# Smoothing rate of a rippled oxidation front

## Model and result

An oxide of mean thickness $x$ covers silicon. Depth $z$ is measured from the outer surface, and the interface lies at $z=x+\eta\cos qy$, a ripple of wavelength $\lambda=2\pi/q$ along the lateral coordinate $y$. The premises are those of the Deal–Grove model in two dimensions:

1. The oxidant moves by quasi-steady diffusion, with diffusivity $D$, and is not carried by motion of the oxide.
2. The outer surface is flat and holds the oxidant concentration $C^*$.
3. The interface consumes a flux $kC_i$, where $C_i$ is the local concentration. Unit volume of oxide takes $N$ oxidant molecules and a volume $\alpha$ of silicon, so the silicon recedes at the normal speed $\alpha kC_i/N$.
4. Oxidation is stress-free: $D$, $k$ and $C^*$ are constants, independent of stress and curvature.
5. Terms of first order in the ripple amplitude are kept.

With $\ell=D/k$ and $\varepsilon=C^*/N$, the mean recession speed is

$$v=\alpha\dot x=\frac{\alpha\varepsilon D}{x+\ell}.\qquad(1)$$

The ripple decays as $\dot\eta=-s\eta$, with

$$s=\frac{vkq\coth qx}{k+Dq\coth qx}=\frac{v}{\ell+L},\qquad L=\frac{\tanh qx}{q}.\qquad(2)$$

The reaction length $\ell$ and the diffusion depth $L$ add in series. The depth $L$ is smaller than both $x$ and $1/q$.

## Dimensional analysis

The diffusion problem is linear in $C^*$ and contains three lengths, $x$, $1/q$ and $\ell$. The ratio $s/v$ is a relative change of speed per unit displacement, so it is an inverse length independent of $C^*$. Hence $s=vq\,\Phi(u,Q)$, with

$$u=qx,\qquad Q=q\ell.$$

Equation (2) gives $\Phi=1/(Q+\tanh u)$. The ratio $\mathrm{Da}=u/Q=kx/D$ is the Damköhler number of planar growth.

## Limits

| Regime | Condition | Rate with leading correction |
|---|---|---|
| Long wave | $u\ll1$ | $\dfrac{v}{x+\ell}\left[1+\dfrac{x}{x+\ell}\dfrac{u^2}{3}\right]$ |
| Short wave | $u\gg1$ | $\dfrac{vq}{1+Q}\left[1+\dfrac{2e^{-2u}}{1+Q}\right]$ |
| Diffusion control | $\ell\ll L$ | $vq\coth u\,[1-Q\coth u]$ |
| Reaction control | $\ell\gg L$ | $\dfrac{v}{\ell}\left[1-\dfrac{\tanh u}{Q}\right]$ |

The diffusion-controlled form $s=vq\coth qx$ requires both $\mathrm{Da}\gg1$ and $Q\ll1$. A ripple with $Q\gg1$ is under reaction control even when the mean oxide grows parabolically.

Since $v$ itself depends on $D$, $k$ and $x$, the scaling with these parameters follows from (1) and (2) together:

$$s=\frac{\alpha\varepsilon D}{(x+\ell)(L+\ell)}.\qquad(3)$$

| Condition | Rate with leading corrections |
|---|---|
| $\ell\ll L$ | $\dfrac{\alpha\varepsilon D}{xL}\left[1-\dfrac{\ell}{x}-\dfrac{\ell}{L}\right]$ |
| $L\ll\ell\ll x$ | $\dfrac{\alpha\varepsilon k}{x}\left[1-\dfrac{\ell}{x}-\dfrac{L}{\ell}\right]$ |
| $\ell\gg x$ | $\dfrac{\alpha\varepsilon k^2}{D}\left[1-\dfrac{x+L}{\ell}\right]$ |

For an oxide thin compared with both $\ell$ and $1/q$, the last bracket becomes $1-2x/\ell$. For an oxide thick compared with both, $s$ falls as $1/x$, with the correction factor $1-\ell/x$.

## Crossovers

**Wavelength.** At fixed thickness the local exponent is

$$n=\frac{\partial\ln s}{\partial\ln q}=\frac{\tanh u-u\,\mathrm{sech}^2u}{Q+\tanh u},\qquad 0<n<1.\qquad(4)$$

The rate rises monotonically with $q$ from $v/(x+\ell)$ to $v/\ell$, a total factor of $1+\mathrm{Da}$. The geometric crossover, where the asymptotes $x$ and $1/q$ of $L$ meet, is at $\lambda=2\pi x$.

The kinetic crossover $L=\ell$ exists if and only if $\mathrm{Da}>1$. It lies at $u^2\simeq3(\mathrm{Da}-1)$ just above this threshold, and at $Q\simeq1-2e^{-2\mathrm{Da}}$ for large $\mathrm{Da}$. In the latter case there are three bands: $s\simeq v/x$ for $\lambda\gg2\pi x$, $s\simeq vq$ for $2\pi\ell\ll\lambda\ll2\pi x$, and $s\simeq v/\ell$ for $\lambda\ll2\pi\ell$.

**Transport coefficients.** At fixed $x$, $q$ and $\varepsilon$,

$$m=\frac{\partial\ln s}{\partial\ln k}=\frac{\ell}{x+\ell}+\frac{\ell}{L+\ell},\qquad\frac{\partial\ln s}{\partial\ln D}=1-m.\qquad(5)$$

A faster reaction therefore speeds up smoothing. As a function of $D$, the rate peaks at $\ell=\sqrt{xL}$, where it equals $\alpha\varepsilon k/(\sqrt x+\sqrt L)^2$.

## Accumulated smoothing

Growth from $x_1$ to $x_2$ takes the time $[(x_2+\ell)^2-(x_1+\ell)^2]/(2\varepsilon D)$ and reduces the amplitude by the factor

$$\frac{\eta_2}{\eta_1}=e^{-\alpha[J(qx_2)-J(qx_1)]},\qquad J(u)=\frac{\ln(\sinh u+Q\cosh u)-Qu}{1-Q^2}.\qquad(6)$$

For $Q=1$, take $J=u/2-e^{-2u}/4$. Long waves decay as a power of thickness, $[(x_1+\ell)/(x_2+\ell)]^\alpha$. Short waves decay exponentially, as $\exp[-\alpha q(x_2-x_1)/(1+Q)]$.

## A rippled outer surface

If premise 2 is relaxed so that the outer surface lies at $z=\zeta\cos qy$, then

$$\dot\eta=-s\,(\eta-\zeta\,\mathrm{sech}\,u).\qquad(7)$$

For $u\gg1$ the surface ripple enters with the weight $2e^{-u}$. For $u\ll1$ an oxide of uniform thickness, $\zeta=\eta$, has the instantaneous rate $vq^2x^2/[2(x+\ell)]$. The finite long-wave limit of (2) thus rests on the flat surface.

## Numbers for a steam oxide

Take a polished wafer with a ripple of wavelength 1 µm under 1 µm of oxide, in steam at 1100 °C. The assumed model parameters for this temperature are $D$ = 10⁻⁹ cm²/s, $k$ = 2 × 10⁻⁴ cm/s, $C^*$ = 3 × 10¹⁹ cm⁻³, $N$ = 4.5 × 10²² cm⁻³ and $\alpha$ = 0.44. The results below are the model's.

The lengths are $\ell$ = 50 nm and $L$ = 159 nm, and the groups are $u$ = 6.28, $Q$ = 0.314 and $\mathrm{Da}$ = 20. The silicon recedes at 0.0279 nm/s. The smoothing rate is $s$ = 1.34 × 10⁻⁴ s⁻¹, an instantaneous decay time of 7490 s.

The ripple lies between the kinetic crossover at 0.314 µm and the geometric crossover at 6.28 µm. The parabolic law, which drops $\ell$ from (1), overestimates $v$ by 5.0 %. At the correct $v$, the diffusion-controlled form overestimates $s$ by 31 %. The exponents in (5) are 0.29 for $k$ and 0.71 for $D$. By (7), a surface ripple no larger than the interface ripple changes the rate by at most 0.37 %.

The wavelength $\lambda$ is varied in the plot, which compares the rate (2) with its diffusion-controlled and short-wave forms at fixed $x$ = 1 µm and $\ell$ = 50 nm. Below the kinetic crossover the rate levels off toward $v/\ell$ = 5.59 × 10⁻⁴ s⁻¹, while the diffusion-controlled form keeps rising as $\lambda$ shrinks. Above the geometric crossover it settles at $v/(x+\ell)$ = 2.66 × 10⁻⁵ s⁻¹, while the short-wave form keeps falling.

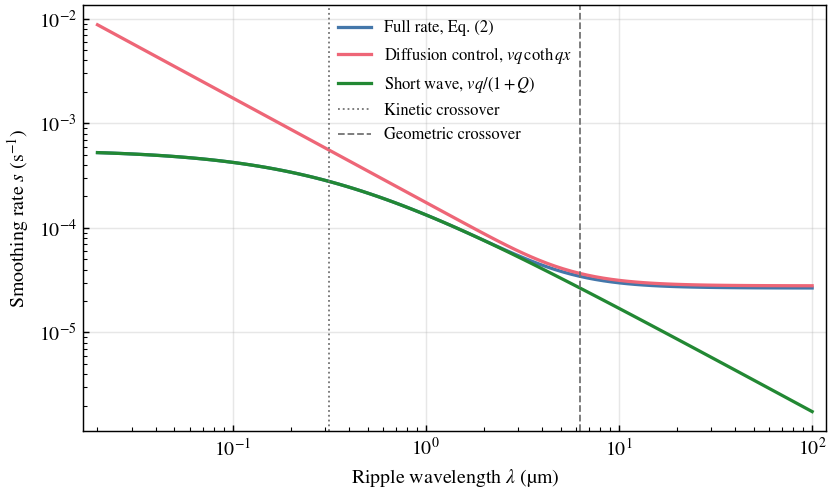

The table gives $s$ and $n$ at the thickness 1 µm, and the amplitude ratio after further growth to 2 µm under a flat surface, which takes 23250 s.

| $\lambda$ (µm) | $u$ | $Q$ | $s$ (s⁻¹) | $n$ | $\eta_2/\eta_1$ |
|---|---|---|---|---|---|
| 0.1 | 62.8 | 3.14 | 4.24 × 10⁻⁴ | 0.24 | 0.0013 |
| 1 | 6.28 | 0.314 | 1.34 × 10⁻⁴ | 0.76 | 0.12 |
| 10 | 0.628 | 0.0314 | 2.98 × 10⁻⁵ | 0.21 | 0.69 |
| 100 | 0.0628 | 0.00314 | 2.66 × 10⁻⁵ | 0.0025 | 0.74 |

## Proofs

**The rate.** The concentration obeys $\nabla^2C=0$, with $C=C^*$ at the outer surface and $C+\ell\,\partial_\nu C=0$ at the interface, where $\partial_\nu$ is the normal derivative into the silicon. The planar solution is $C=G(x+\ell-z)$ with $G=C^*/(x+\ell)$. It has $C_i=G\ell$, which gives (1).

Add the harmonic perturbation $c(z)\cos qy$, with $c=a\sinh qz+b\cosh qz$. The tilt of the normal enters at second order, so the boundary conditions on the displaced surfaces are

$$c(0)=G\zeta,\qquad c(x)-G\eta+\ell c'(x)=0.$$

Their solution is

$$b=G\zeta,\qquad a=G\,\frac{\eta-\zeta(\cosh u+Q\sinh u)}{\sinh u+Q\cosh u}.$$

The interface concentration changes by $\delta C_i\cos qy$, with $\delta C_i=c(x)-G\eta=-\ell c'(x)$. The recession speed is proportional to $C_i$, so

$$\frac{\dot\eta}{v}=\frac{\delta C_i}{G\ell}=-q\,\frac{\eta\cosh u-\zeta}{\sinh u+Q\cosh u}.$$

This is (7), and $\zeta=0$ gives (2). Under a flat outer surface, $\delta C_i$ and $\eta$ have opposite signs, so the parts of the interface that lie deeper receive less oxidant and recede more slowly.

**The limits.** Insert $L\simeq x(1-u^2/3)$ or $\tanh u\simeq1-2e^{-2u}$ in (2) to obtain the long-wave and short-wave rows. The remaining rows of both limit tables follow by expanding $1/(L+\ell)$ and $1/(x+\ell)$ in the ratio of the smaller length to the larger. The uniform-oxide rate follows from $1-\mathrm{sech}\,u\simeq u^2/2$.

**The crossovers.** Logarithmic differentiation of (2) and (3) gives (4) and (5). The numerator in (4) equals $(\sinh2u-2u)/(2\cosh^2u)$, which is positive and smaller than $\tanh u$, so $0<n<1$.

The condition $L=\ell$ reads $u\coth u=\mathrm{Da}$. Its left side rises monotonically from 1 without bound and begins as $1+u^2/3$, which gives the threshold and the root near it. The equivalent form $Q=\tanh(\mathrm{Da}\,Q)$, iterated once from $Q=1$, gives the root for large $\mathrm{Da}$.

Setting $m=1$ gives $\ell^2=xL$. This is a maximum of $s$ in $D$ because $m$ increases with $\ell$.

**The accumulated decay.** Integrating (1) gives the growth time. Dividing $\dot\eta=-s\eta$ by $\dot x=v/\alpha$ gives

$$\frac{d\ln\eta}{du}=-\frac{\alpha}{Q+\tanh u}.$$

Differentiation shows that $J'(u)=1/(Q+\tanh u)$, which proves (6). Replacing $\tanh u$ by $u$ or by 1 before integrating gives the power law and the exponential law, respectively.